**Problem.** A rigid polysilicon plate of area $A=$ 4 × 10⁻⁸ m² moves parallel to a fixed polysilicon surface specified as bare. The voltage is raised slowly from zero. The readings below are made for this exercise and rounded as data are; the uncertainties are independent standard uncertainties, and $A$ is exact.

| Reading | Value | Uncertainty |
|---|---|---|
| Air gap at zero voltage, $g$ | 2000 nm | 10 nm |
| Displacement $x_1$ at $V_1$ | 228 nm | 2 nm |
| Voltage $V_1$ | 4.50 V | 0.01 V |
| Pull-in voltage $V_{PI}$ | 5.78 V | 0.02 V |

Find the spring constant $k$ and test whether the surface is bare. For the test, allow a layer of thickness $t_d$ and relative permittivity $\varepsilon_r$.

**Solution**

**1. Model.** Take a linear spring, ideal conductors, a uniform field, and no trapped charge or contact potential. Let $x$ be positive towards the fixed surface. Air gap and layer in series give

$$C=\frac{\varepsilon_0A}{G-x},\qquad G=g+\frac{t_d}{\varepsilon_r}.$$

At fixed voltage the attraction is $\tfrac12V^2\,dC/dx$, so equilibrium requires

$$kx=\frac{\varepsilon_0AV^2}{2(G-x)^2}.$$

The net stiffness at equilibrium is

$$k-\frac{\varepsilon_0AV^2}{(G-x)^3}=k\,\frac{G-3x}{G-x}.$$

It vanishes at $x=G/3$. If $G/3<g$, the plate pulls in there, at

$$V_{PI}=\sqrt{\frac{8kG^3}{27\varepsilon_0A}}.$$

If $G/3>g$, it touches down while still stable.

**2. Inversion.** Let $u=x_1/G$ and $r=V_1/V_{PI}$. Dividing the equilibrium condition by the pull-in condition eliminates $k$ and $A$:

$$r^2=\tfrac{27}{4}\,u(1-u)^2.$$

Put $u=\tfrac43\sin^2\theta$. The right side becomes $(3\sin\theta-4\sin^3\theta)^2=\sin^2 3\theta$. The stable branch, $0<u<1/3$, is therefore

$$u=\tfrac43\sin^2\!\left(\tfrac13\arcsin r\right).$$

The data give $r=$ 0.7785 and $u=$ 0.1145. Hence

- $G=x_1/u=$ 1991 nm
- $k=\dfrac{27\varepsilon_0AV_{PI}^2}{8G^3}=$ 5.06 N/m
- $t_d/\varepsilon_r=G-g=$ -9 nm

Since $G/3=$ 664 nm is less than $g$, the use of the pull-in formula is consistent.

The plot below shows the equilibrium voltage against displacement for the inferred values $G=$ 1991 nm and $k=$ 5.06 N/m, with $A$ as given. By construction, the curve passes through the reading $(x_1,V_1)$ and has its maximum at the measured $V_{PI}$. The maximum lies at $x=G/3$, where the stable branch on the left meets the unstable one on the right.

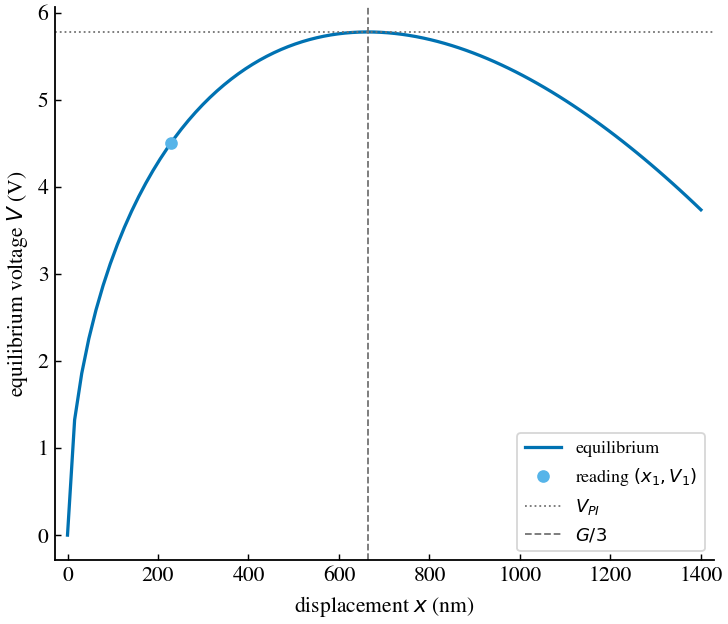

**3. Errors.** Taking the logarithmic differential of the relation between $r$ and $u$ gives

$$\frac{du}{u}=S\,\frac{dr}{r},\qquad S=\frac{2(1-u)}{1-3u}=\text{2.70}.$$

With $G=x_1/u$ and $k\propto V_{PI}^2/G^3$,

$$\frac{dG}{G}=\frac{dx_1}{x_1}-S\frac{dV_1}{V_1}+S\frac{dV_{PI}}{V_{PI}},$$

$$\frac{dk}{k}=-3\frac{dx_1}{x_1}+3S\frac{dV_1}{V_1}+(2-3S)\frac{dV_{PI}}{V_{PI}}.$$

Independent errors add in quadrature, to first order:

$$\left(\frac{\sigma_G}{G}\right)^2=\left(\frac{\sigma_{x_1}}{x_1}\right)^2+S^2\left[\left(\frac{\sigma_{V_1}}{V_1}\right)^2+\left(\frac{\sigma_{V_{PI}}}{V_{PI}}\right)^2\right],$$

$$\left(\frac{\sigma_k}{k}\right)^2=9\left(\frac{\sigma_{x_1}}{x_1}\right)^2+9S^2\left(\frac{\sigma_{V_1}}{V_1}\right)^2+(2-3S)^2\left(\frac{\sigma_{V_{PI}}}{V_{PI}}\right)^2.$$

The gap reading is independent of $G$, so the uncertainty of $t_d/\varepsilon_r$ is $\sqrt{\sigma_G^2+\sigma_g^2}$.

**Answer**

| Parameter | Estimate | Standard uncertainty |
|---|---|---|
| $G$ | 1991 nm | 28 nm |
| $k$ | 5.06 N/m | 0.19 N/m |
| $t_d/\varepsilon_r$ | -9 nm | 30 nm |

The estimate of $t_d/\varepsilon_r$ differs from zero by less than one standard uncertainty. The data are therefore compatible with a bare surface, $t_d=0$, for which $G=g$.